\section{Number-fluctuation flicker noise of the follower gate}

\subsection{Model, conventions and result}

A source follower in the logic tier of a stacked pixel has a gate of width $W$ and length $L$. Its hafnium dioxide gate stack is represented by a model: one homogeneous dielectric layer of thickness $t$ and relative permittivity $\varepsilon_r$, with the capacitance per area $C_{\mathrm{ox}}=\varepsilon_r\varepsilon_0/t$. The coordinate $x$ runs from the channel interface at $x=0$ to the gate at $x=t$.

The layer holds electron traps with the density $N_t$ per volume and energy, uniform in position and energy. Each trap holds zero or one electron and exchanges it with the channel by tunnelling. The relaxation time of its mean occupation is
\begin{equation}
\tau(x)=\tau_0\,e^{x/d},\qquad \tau_t\equiv\tau(t)=\tau_0\,e^{t/d},
\label{eq:tau}
\end{equation}
where $d$ is the tunnelling length and $\tau_0$ the time at the interface. The equilibrium occupation of a level at energy $E$ is
\begin{equation}
p(E)=\frac{1}{1+e^{(E-\mu)/kT}},
\label{eq:fermi}
\end{equation}
with the Fermi level $\mu$ of the channel; a degeneracy factor is absorbed in $E$. The elementary charge is $q>0$, and $\omega=2\pi f$. All spectra are one-sided, so that the variance of a quantity $Y$ is $\int_0^\infty S_Y(f)\,df$.

The input-referred voltage is the change of gate voltage that restores the semiconductor charge, and with it the drain current, after a change of trapped charge. Let one electron be captured at depth $x$, with its charge averaged over the gate area. At fixed semiconductor charge, Gauss's law leaves the field between channel and trap unchanged. Between trap and gate the field changes in magnitude by $q/(WL\varepsilon_r\varepsilon_0)$. The required voltage change is this field times the distance $t-x$:
\begin{equation}
v(x)=\frac{q\,(t-x)}{WL\,\varepsilon_r\varepsilon_0}
=\frac{q}{WL\,C_{\mathrm{ox}}}\left(1-\frac{x}{t}\right).
\label{eq:gauss}
\end{equation}
The sheet premise sets the factor in parentheses to 1, which counts every trapped electron as if it sat at the channel interface. If $\delta N$ is the fluctuation of the number of trapped electrons, then
\begin{equation}
\delta V=\frac{q\,\delta N}{WL\,C_{\mathrm{ox}}},\qquad
S_V(f)=\frac{q^2}{(WL\,C_{\mathrm{ox}})^2}\,S_N(f).
\label{eq:refer}
\end{equation}
The result to be derived is
\begin{equation}
S_V(f)=\frac{q^2\,kT\,N_t\,d}{W L\,C_{\mathrm{ox}}^2\,f},
\qquad \frac{1}{\tau_t}\ll 2\pi f\ll\frac{1}{\tau_0}.
\label{eq:result}
\end{equation}

\subsection{First derivation: sum of random telegraph signals}

\paragraph{One trap.} Let $n(\theta)$ be the occupation, 0 or 1, of one trap at time $\theta$, with capture rate $c$ when empty and emission rate $e$ when full. The probability $P$ of finding it full obeys
\begin{equation}
\frac{dP}{d\theta}=c\,(1-P)-e\,P=-\frac{P-p}{\tau},\qquad
\frac1\tau=c+e,\quad p=\frac{c}{c+e}.
\label{eq:master}
\end{equation}
Equilibrium with the channel requires $p$ to be the function in Eq.~\eqref{eq:fermi}, hence $c=p/\tau$ and $e=(1-p)/\tau$. A trap that is full at time 0 is full at a later time $\theta$ with the probability
\begin{equation}
P(\theta\,|\,\text{full at }0)=p+(1-p)\,e^{-\theta/\tau}.
\label{eq:cond}
\end{equation}
The product $n(0)\,n(\theta)$ is 1 if the trap is full at both times and 0 otherwise. Its mean is therefore $p$ times Eq.~\eqref{eq:cond}. Subtracting $p^2$ gives the autocovariance
\begin{equation}
\langle\delta n(0)\,\delta n(\theta)\rangle=p(1-p)\,e^{-|\theta|/\tau}.
\label{eq:acf}
\end{equation}
The Wiener--Khinchin theorem for a stationary process, in the one-sided convention, turns this into a Lorentzian:
\begin{equation}
S_n(f)=4\int_0^\infty p(1-p)\,e^{-\theta/\tau}\cos\omega\theta\,d\theta
=\frac{4\,p(1-p)\,\tau}{1+\omega^2\tau^2}.
\label{eq:lorentz}
\end{equation}

\paragraph{Sum over energy.} The traps are statistically independent, so their spectra add. A slice of thickness $dx$ contains $N_t\,WL\,dx\,dE$ traps in the energy interval $dE$. Differentiation of Eq.~\eqref{eq:fermi} gives $p(1-p)=-kT\,dp/dE$. Since $p$ falls from 1 to 0 along the energy axis,
\begin{equation}
\int_{-\infty}^{\infty}p(1-p)\,dE=kT .
\label{eq:energy}
\end{equation}

\paragraph{Sum over depth.} From Eq.~\eqref{eq:tau}, $dx=d\,(d\tau/\tau)$, where the factor $d$ in front of the parentheses is the tunnelling length. The factor $1/\tau$ cancels the $\tau$ in the numerator of the Lorentzian:
\begin{align}
S_N(f)&=4kT\,N_t\,WL\int_0^t\frac{\tau(x)}{1+\omega^2\tau(x)^2}\,dx
=4kT\,N_t\,WL\,d\int_{\tau_0}^{\tau_t}\frac{d\tau}{1+\omega^2\tau^2}\nonumber\\
&=\frac{4kT\,N_t\,WL\,d}{\omega}\,
\bigl[\arctan\omega\tau_t-\arctan\omega\tau_0\bigr].
\label{eq:arctan}
\end{align}
For $\omega\tau_0\ll1\ll\omega\tau_t$ the bracket tends to $\pi/2$. With $\omega=2\pi f$ the numerical factor is $4(\pi/2)/(2\pi)=1$, and
\begin{equation}
S_N(f)=\frac{kT\,N_t\,WL\,d}{f}.
\label{eq:SN}
\end{equation}
Insertion in Eq.~\eqref{eq:refer} gives Eq.~\eqref{eq:result}. The number spectrum grows as $WL$ while the squared voltage per electron falls as $1/(WL)^2$; this leaves the single power of gate area in the denominator.

\paragraph{Ends of the window.} Equation~\eqref{eq:arctan} also fixes the spectrum outside the window. For $\omega\tau_t\ll1$ both arctangents equal their arguments to leading order, and the spectrum levels off at
\begin{equation}
S_N\to4kT\,N_t\,WL\,d\,(\tau_t-\tau_0).
\label{eq:plateau}
\end{equation}
For $\omega\tau_0\gg1$ the expansion $\arctan y=\pi/2-1/y+\dots$ gives
\begin{equation}
S_N\to\frac{4kT\,N_t\,WL\,d}{\omega^2}\left(\frac1{\tau_0}-\frac1{\tau_t}\right).
\label{eq:tail}
\end{equation}
The $1/f$ law thus joins a constant at low frequency to a $1/f^2$ fall at high frequency.

\subsection{Second derivation: dissipation in the trap band}

This route does not follow the random history of any trap. It calculates the mean response of the trapped charge to a small force and obtains the noise from the out-of-phase part of that response.

\paragraph{Force and theorem.} Let all trap levels be lowered by a small energy $\varphi(\theta)$ while the Fermi level of the channel stays fixed. The perturbation of the Hamiltonian is $-\varphi N$, so $\varphi$ is the force conjugate to the number $N$ of trapped electrons. With
\begin{equation}
\varphi(\theta)=\mathrm{Re}\,\hat\varphi\,e^{-i\omega\theta},\qquad
\langle\delta N(\theta)\rangle=\mathrm{Re}\,\chi(\omega)\,\hat\varphi\,e^{-i\omega\theta},
\label{eq:chi}
\end{equation}
the fluctuation--dissipation theorem for a system in thermal equilibrium, at $\hbar\omega\ll kT$ and in the one-sided convention, reads
\begin{equation}
S_N(f)=\frac{4kT}{\omega}\,\mathrm{Im}\,\chi(\omega).
\label{eq:fdt}
\end{equation}
The prefactor can be checked against static thermodynamics, which demands the variance $kT\chi(0)$. For a response $\chi(0)/(1-i\omega\tau)$, Eq.~\eqref{eq:fdt} gives
\begin{equation}
\int_0^\infty S_N\,df=\frac{4kT\chi(0)}{2\pi}\int_0^\infty\frac{\tau\,d\omega}{1+\omega^2\tau^2}=kT\chi(0).
\label{eq:norm}
\end{equation}

\paragraph{Static response of a slice.} A level that stood at $E$ now stands at $E-\varphi$. Per unit volume, the equilibrium number of trapped electrons rises by
\begin{equation}
N_t\int_{-\infty}^{\infty}\bigl[p(E-\varphi)-p(E)\bigr]\,dE=N_t\,\varphi .
\label{eq:shift}
\end{equation}
The integral equals $\varphi$ for any occupation function that falls monotonically from 1 to 0, because the shifted curve is the same step displaced by $\varphi$. Temperature does not enter the response; it enters through Eq.~\eqref{eq:fdt}.

\paragraph{Dynamic response.} Let $r(x,\theta)$ be the mean excess of trapped electrons per unit depth. All levels at depth $x$ approach their momentary equilibrium with the same time $\tau(x)$, so their sum does too:
\begin{equation}
\frac{\partial r}{\partial\theta}=-\frac{r-N_t\,WL\,\varphi(\theta)}{\tau(x)}
\quad\Longrightarrow\quad
\hat r(x)=\frac{N_t\,WL\,\hat\varphi}{1-i\omega\tau(x)} .
\label{eq:slice}
\end{equation}
Integration over depth gives $\chi$. With $s=e^{-x/d}$, so that $dx=-d\,(ds/s)$ and $\tau=\tau_0/s$,
\begin{align}
\chi(\omega)&=N_t\,WL\int_0^t\frac{dx}{1-i\omega\tau_0e^{x/d}}
=N_t\,WL\,d\int_{e^{-t/d}}^{1}\frac{ds}{s-i\omega\tau_0}\nonumber\\
&=N_t\,WL\,d\,\ln\frac{1-i\omega\tau_0}{e^{-t/d}-i\omega\tau_0}.
\label{eq:log}
\end{align}
Along the path $s-i\omega\tau_0$ stays in the fourth quadrant, so the principal logarithm applies.

\paragraph{Reading off the noise.} For $e^{-t/d}\ll\omega\tau_0\ll1$, which is the window of Eq.~\eqref{eq:result}, the argument of the logarithm tends to $1/(-i\omega\tau_0)=i/(\omega\tau_0)$. Hence
\begin{equation}
\chi(\omega)=N_t\,WL\left[d\,\ln\frac{1}{\omega\tau_0}+i\,\frac{\pi d}{2}\right].
\label{eq:chiwin}
\end{equation}
The real part counts the traps per unit energy down to the depth
\begin{equation}
x_\omega=d\,\ln\frac{1}{\omega\tau_0},
\label{eq:xw}
\end{equation}
where $\omega\tau(x_\omega)=1$. The imaginary part does not depend on frequency: each interval of $\ln\omega$ shifts $x_\omega$ by an equal amount and meets an equal number of traps. Equation~\eqref{eq:fdt} then yields
\begin{equation}
S_N(f)=\frac{4kT}{2\pi f}\,N_t\,WL\,\frac{\pi d}{2}=\frac{kT\,N_t\,WL\,d}{f},
\label{eq:SN2}
\end{equation}
and Eq.~\eqref{eq:refer} again gives Eq.~\eqref{eq:result}.

\subsection{What each route assumes}

\paragraph{Common premises.} Both routes take $N_t$ uniform in depth and energy, the exponential law of Eq.~\eqref{eq:tau}, exchange of electrons with the channel alone, and no interaction between traps. Both take one Fermi level along the channel, which restricts the drain bias to small values. Both refer the noise to the gate through the channel charge, so a trapped electron changes no mobility. Both use the sheet premise and the frequency window stated in Eq.~\eqref{eq:result}.

\paragraph{First route.} It assumes that each trap is a two-state Markov process with constant rates, that different traps are statistically independent, and that occupations follow Eq.~\eqref{eq:fermi}. The factor $kT$ comes from the variance $p(1-p)$ summed over energy. The route tolerates a prefactor $\tau_0(E)$ that depends on energy: if the depth integral is done first, its limit $d/f$ contains no $\tau_0$, provided that the window holds at every energy that contributes.

\paragraph{Second route.} It assumes thermal equilibrium of traps and channel, linear response, $\hbar\omega\ll kT$, and exponential relaxation of the mean charge in a slice with one time per depth. It needs neither the telegraph statistics of a trap nor the form of $p(E)$ between its limits 1 and 0. The factor $kT$ comes from the fluctuation--dissipation theorem.

\paragraph{Release of the sheet premise.} With the full weight of Eq.~\eqref{eq:gauss}, the depth integrand acquires the factor $(1-x/t)^2$. This factor lies between 0 and 1, so Eq.~\eqref{eq:result} is an upper bound within the model. Set $u=(x-x_\omega)/d=\ln\omega\tau$. Then
\begin{equation}
\frac{\omega\tau}{1+\omega^2\tau^2}=\frac{1}{2\cosh u},
\label{eq:sech}
\end{equation}
a peak centred on $x_\omega$. Half of its area lies within $|u|<\operatorname{arsinh}1$, that is, within 0.881 tunnelling lengths on either side of $x_\omega$. If $x_\omega$ and $t-x_\omega$ are both much larger than $d$, the limits of $u$ may be moved to $\pm\infty$. The needed integrals are
\begin{equation}
\int_{-\infty}^{\infty}\frac{du}{2\cosh u}=\frac{\pi}{2},\qquad
\int_{-\infty}^{\infty}\frac{u^2\,du}{2\cosh u}=\frac{\pi^3}{8},
\label{eq:moments}
\end{equation}
and the term linear in $u$ vanishes by symmetry. The spectrum of Eq.~\eqref{eq:result} is thereby multiplied by
\begin{equation}
\eta(f)=\left(1-\frac{x_\omega}{t}\right)^2+\frac{\pi^2d^2}{4t^2}.
\label{eq:eta}
\end{equation}

\subsection{Values for a model gate}

The model gate has $W=$ 300 nm, $L=$ 500 nm and $t=$ 5 nm at $T=$ 300 K. The following parameters are assumed: $\varepsilon_r=$ 20, $N_t=$ 10¹⁹ cm$^{-3}$\,eV$^{-1}$, $d=$ 0.1 nm and $\tau_0=$ 0.1 ns. The values below belong to this model and not to a particular hafnium dioxide film.

The capacitance per area is 0.0354 F\,m$^{-2}$. Writing Eq.~\eqref{eq:result} as $S_V=K/f$ gives
\begin{equation}
K=\frac{q^2\,kT\,N_t\,d}{WL\,C_{\mathrm{ox}}^2},
\label{eq:K}
\end{equation}
with the value 3.53 × 10⁻⁹ V$^2$. At $f=$ 1000 Hz the sheet premise yields $S_V=$ 3.53 × 10⁻¹² V$^2$\,Hz$^{-1}$. At this frequency $x_\omega=$ 1.43 nm, and Eq.~\eqref{eq:eta} gives $\eta=$ 0.511. The depth-weighted spectrum is therefore 1.80 × 10⁻¹² V$^2$\,Hz$^{-1}$.

For a readout band with sharp edges $f_1=$ 100 Hz and $f_2=$ 10⁶ Hz, integration of $K/f$ gives the variance
\begin{equation}
\sigma_V^2=K\,\ln\frac{f_2}{f_1}.
\label{eq:band}
\end{equation}
The root-mean-square gate voltage is 1.80 × 10⁻⁴ V under the sheet premise. The largest value of $\omega\tau_0$ in the band is 6.28 × 10⁻⁴, and the smallest value of $\omega\tau_t$ is 3.26 × 10¹⁴, so the band lies inside the window.

With depth weighting, let $g_i=1-x_\omega/t$ at $f_i$. By Eq.~\eqref{eq:xw}, $1-x_\omega/t$ rises by $d/t$ for each unit of $\ln f$. Integration of $K\eta/f$ then gives
\begin{equation}
\sigma_V^2=K\left[\frac{t}{3d}\,(g_2^3-g_1^3)+\frac{\pi^2d^2}{4t^2}\ln\frac{f_2}{f_1}\right],
\label{eq:bandw}
\end{equation}
and the root-mean-square gate voltage becomes 1.38 × 10⁻⁴ V. The ratio of the weighted to the unweighted root-mean-square voltage is 0.763.

The product $f\,S_V(f)$ is plotted against frequency across the readout band, with $W=$ 300 nm, $L=$ 500 nm, $t=$ 5 nm, $T=$ 300 K and the assumed parameters of the model gate held fixed. Under the sheet premise it stays at $K$, as the $1/f$ law requires. With depth weighting it rises from 0.45 $K$ at $f_1$ to 0.73 $K$ at $f_2$, because the traps that respond at higher frequency lie closer to the channel.

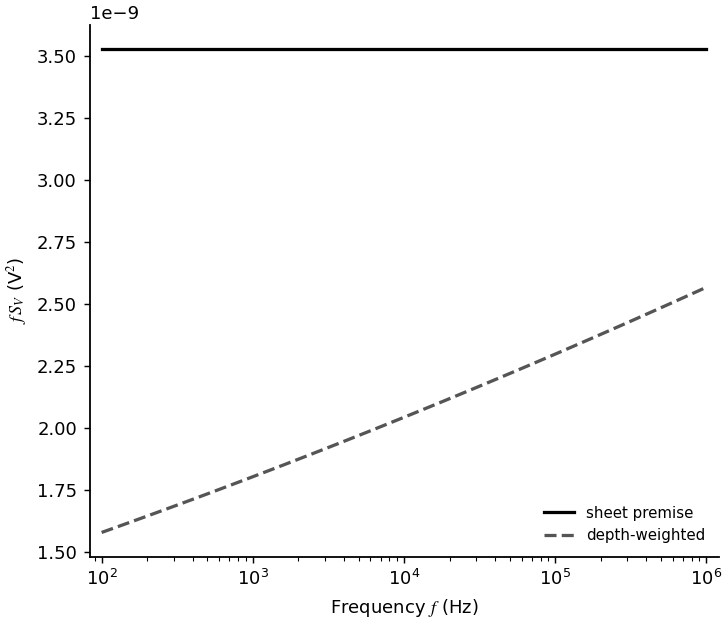

